\section*{Artificial quality factor of backward Euler in an LC circuit}

\subsection*{Statement}

A capacitor $C$ and an inductor $L$ in parallel form a tank with voltage $v$ and inductor current $i$. The angular frequency is $\omega=1/\sqrt{LC}$ and the characteristic impedance is $Z=\sqrt{L/C}$. The circuit equations are integrated by backward Euler with a constant step $h$, and the implicit equations of each step are taken as solved without residual. Let $\theta=\omega h$.

\textbf{Lossless tank.} Each step multiplies the oscillation amplitude by
\begin{equation}
r=\frac{1}{\sqrt{1+\theta^{2}}}
\end{equation}
and advances the phase by $\varphi=\arctan\theta$. The computed waveform is that of a damped resonator with
\begin{equation}
Q_{\mathrm{BE}}=\frac{\arctan\theta}{\ln(1+\theta^{2})}
=\frac{1}{\theta}\left(1+\frac{\theta^{2}}{6}+O(\theta^{4})\right).
\end{equation}
For small $\theta$ this gives $Q_{\mathrm{BE}}\approx 1/(\omega h)$. With $N=2\pi/\theta$ steps per period of the circuit, it reads $Q_{\mathrm{BE}}\approx N/(2\pi)$.

\textbf{Tank with a parallel conductance $G$.} A positive $G$ dissipates energy and a negative $G$ supplies it. Let $\delta=GZ$, with $|\delta|<2$ and $0<\theta<1$. Then
\begin{equation}
r=\frac{1}{\sqrt{D}},\qquad D=1+\theta\delta+\theta^{2},\qquad
\tan\varphi=\frac{\theta\sqrt{1-\delta^{2}/4}}{1+\theta\delta/2},
\end{equation}
and, to first order in the small quantities $\theta$ and $\delta$,
\begin{equation}
\frac{1}{Q}\approx\delta+\theta .
\end{equation}
The computed oscillation grows if $D<1$, which means
\begin{equation}
-G>\frac{\theta}{Z}=\frac{h}{L}.
\end{equation}

\textbf{Convention for $Q$.} A damped oscillation $e^{-\sigma t}\cos(\omega_{\mathrm d}t+\psi)$ has $Q=\omega_{\mathrm d}/(2\sigma)$. Its samples at $t=nh$ are $r^{n}\cos(n\varphi+\psi)$ with $\varphi=\omega_{\mathrm d}h$ and $\ln r=-\sigma h$, so that
\begin{equation}
Q=\frac{\varphi}{-2\ln r}.
\end{equation}
A negative $Q$ denotes growth.

\subsection*{Proof}

\textbf{Lossless tank.} The circuit equations are
\begin{equation}
C\frac{dv}{dt}=-i,\qquad L\frac{di}{dt}=v .
\end{equation}
Let $x=\sqrt{C}\,v$, $y=\sqrt{L}\,i$ and $a=x+jy$. The two equations become $\dot x=-\omega y$ and $\dot y=\omega x$, which combine to $\dot a=j\omega a$. The squared modulus $|a|^{2}=Cv^{2}+Li^{2}$ is twice the stored energy, so $|a|$ measures the amplitude. Backward Euler evaluates the derivative at the end of the step:
\begin{equation}
a_{n+1}=a_n+j\theta\,a_{n+1}
\quad\Longrightarrow\quad
a_{n+1}=\frac{a_n}{1-j\theta}.
\end{equation}
The divisor has modulus $\sqrt{1+\theta^{2}}$ and argument $-\arctan\theta$. This proves the amplitude factor and the phase advance. Inserting both in the definition of $Q$ gives the quotient in the statement. The series $\arctan\theta=\theta-\theta^{3}/3+\dots$ and $\ln(1+\theta^{2})=\theta^{2}-\theta^{4}/2+\dots$ give
\begin{equation}
Q_{\mathrm{BE}}=\frac{1}{\theta}\,
\frac{1-\theta^{2}/3+\dots}{1-\theta^{2}/2+\dots}
=\frac{1}{\theta}\left(1+\frac{\theta^{2}}{6}+\dots\right).
\end{equation}

\textbf{Tank with conductance.} The first circuit equation becomes $C\dot v=-i-Gv$. Since $hG/C=\theta\delta$, one step reads
\begin{equation}
\begin{pmatrix}1+\theta\delta&\theta\\-\theta&1\end{pmatrix}
\begin{pmatrix}x_{n+1}\\y_{n+1}\end{pmatrix}
=\begin{pmatrix}x_n\\y_n\end{pmatrix}.
\end{equation}
The matrix has trace $2+\theta\delta$ and determinant $D$, hence the eigenvalues
\begin{equation}
\mu_{\pm}=1+\frac{\theta\delta}{2}\pm j\theta\sqrt{1-\frac{\delta^{2}}{4}} .
\end{equation}
They are a conjugate pair for $|\delta|<2$, with $|\mu_\pm|^{2}=D$. A step multiplies each eigenmode by $1/\mu_{\pm}$, so the envelope is multiplied by $1/\sqrt{D}$ and the phase changes by the magnitude of the argument of $\mu_{\pm}$. To leading order $\ln D\approx\theta(\delta+\theta)$ and $\varphi\approx\theta$. Their quotient is $1/Q\approx\delta+\theta$. The condition $D<1$ is $\delta<-\theta$, which is the growth threshold. \hfill$\square$

\subsection*{Question of response}

A lossless model tank for a millimetre-wave oscillator resonates at 60 GHz and has an assumed characteristic impedance of 40 $\Omega$. It is integrated by backward Euler with $h=$ 0.1 ps. Let $\rho$ be the fraction of the initial amplitude that remains after 100 ps. In which direction, and by how much, do $Q$ and $\rho$ move when one of the following conditions is changed and the others are kept?

\begin{enumerate}
\item[(a)] The step $h$ is halved.
\item[(b)] The capacitance is quadrupled at fixed $L$ and $h$.
\item[(c)] The impedance $Z$ is halved at fixed product $LC$.
\item[(d)] A resistor is connected in parallel that would by itself give the tank $\omega C/G=Q_0$, with an assumed $Q_0=$ 15.
\item[(e)] Forward Euler replaces backward Euler.
\item[(f)] The trapezoidal rule replaces backward Euler.
\end{enumerate}

The starting point has $\theta=$ 0.0377 and 167 steps per period. The result gives $Q_{\mathrm{BE}}=$ 26.5 and $\rho=$ 0.492, although the circuit contains no resistor.

\subsection*{Answer by reasoning}

Two small quantities decide the response. The relative energy loss per step is about $\theta^{2}$, and the phase advance per step is about $\theta$. Their quotient is $1/Q$. The loss in a fixed time also depends on the number of steps, so that for a duration $T$
\begin{equation}
-\ln\rho=\frac{T}{2h}\ln(1+\theta^{2})\approx\frac{\omega^{2}hT}{2}.
\end{equation}

\textbf{(a) Both rise.} Halving $h$ halves $\theta$. The loss per step falls to a quarter and the phase per step to a half, so $Q$ doubles. Twice as many steps fit into the same time, so $-\ln\rho$ falls to a half. The new $\rho$ is the square root of the old one.

\textbf{(b) Both rise, and $\rho$ rises further than in (a).} Quadrupling $C$ halves $\omega$ and therefore $\theta$. The quality factor doubles as in (a). The number of steps stays the same, so $-\ln\rho$ falls to a quarter, and the new $\rho$ is the fourth root of the old one. Equal values of $Q$ thus go with different decay in time, because the slower tank completes half as many cycles.

\textbf{(c) Neither moves.} $Q$ and $\rho$ depend on $L$ and $C$ through $\omega$, which is fixed. The response appears in the negative conductance needed to hold the computed amplitude constant. It equals $h/L$, and halving $Z$ at fixed $LC$ halves $L$, so this conductance doubles.

\textbf{(d) Both fall.} The resistor contributes $\delta=1/Q_0$, and the two losses add:
\begin{equation}
\frac{1}{Q}\approx\frac{1}{Q_0}+\frac{1}{Q_{\mathrm{BE}}}.
\end{equation}
The computed $Q$ lies below $Q_0$ as well as below $Q_{\mathrm{BE}}$. To the same order, $\rho$ is multiplied by the physical decay factor $e^{-\omega T/(2Q_0)}$.

\textbf{(e) The sign of the damping reverses.} Forward Euler evaluates the derivative at the start of the step, so $a_{n+1}=(1+j\theta)a_n$. The modulus is the reciprocal of the backward Euler factor and the phase advance is the same. Hence $Q$ changes sign at equal magnitude, and $\rho$ turns into its reciprocal.

\textbf{(f) The damping vanishes.} The trapezoidal rule averages the derivative over both ends of the step:
\begin{equation}
a_{n+1}=\frac{1+j\theta/2}{1-j\theta/2}\,a_n .
\end{equation}
Numerator and denominator are complex conjugates, so the factor has modulus 1. Therefore $1/Q=0$ and $\rho=1$.

\subsection*{Answer by calculation}

The columns marked ``reasoned'' apply the scaling rules above to the starting values. The columns marked ``calculated'' use the full expressions for $r$ and $\varphi$ in each changed condition, with $\rho=r^{T/h}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $Q$ reasoned & $Q$ calculated & $\rho$ reasoned & $\rho$ calculated\\
\hline
Start & -- & 26.53 & -- & 0.4916\\
(a) $h$ halved & 53.06 & 53.05 & 0.7011 & 0.7010\\
(b) $C$ quadrupled & 53.06 & 53.05 & 0.8373 & 0.8373\\
(c) $Z$ halved & 26.53 & 26.53 & 0.4916 & 0.4916\\
(d) resistor added & 9.583 & 9.579 & 0.1399 & 0.1404\\
(e) forward Euler & −26.53 & −26.53 & 2.034 & 2.034\\
(f) trapezoidal rule & $\infty$ & $\infty$ & 1 & 1\\
\hline
\end{tabular}
\end{center}

In every row with a finite $Q$, the reasoned and calculated values agree to within one per cent.

With the resistor of (d), the computed $Q$ levels off towards $Q_0$ at small steps and approaches the falling curve of the lossless tank at large ones. Both curves show the full expressions for $Q$ against the step $h$, with the resonance fixed at 60 GHz and $Q_0=$ 15.

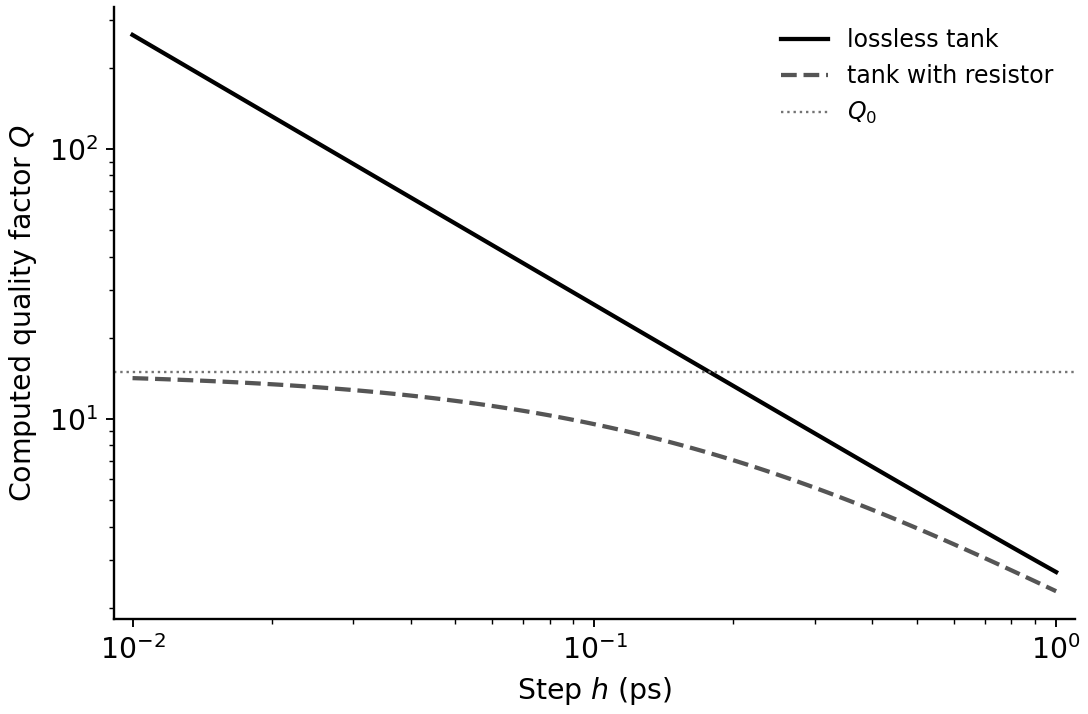

For (c), the negative conductance that holds the computed amplitude constant is
\begin{equation}
g_{\mathrm{BE}}=\frac{h}{L}=\frac{\theta}{Z}.
\end{equation}
It is 0.942 mS at the start and 1.88 mS after $Z$ has been halved.

The same threshold settles the start-up of an oscillator built on the tank of (d). The resistor has the conductance $G_0=1/(Q_0Z)=$ 1.67 mS. Let an active device supply the negative conductance $-g$, so that the net value is $G=G_0-g$. The eigenvalues of the circuit equations have the real part $-\omega\delta/2$, so the circuit oscillation grows for $g>G_0$. The backward Euler solution grows for
\begin{equation}
g>G_0+\frac{h}{L},
\end{equation}
which is 2.61 mS. For a device conductance between these two values, the circuit equations describe a growing oscillation while the computed one decays. Halving $h$ halves the width of this interval.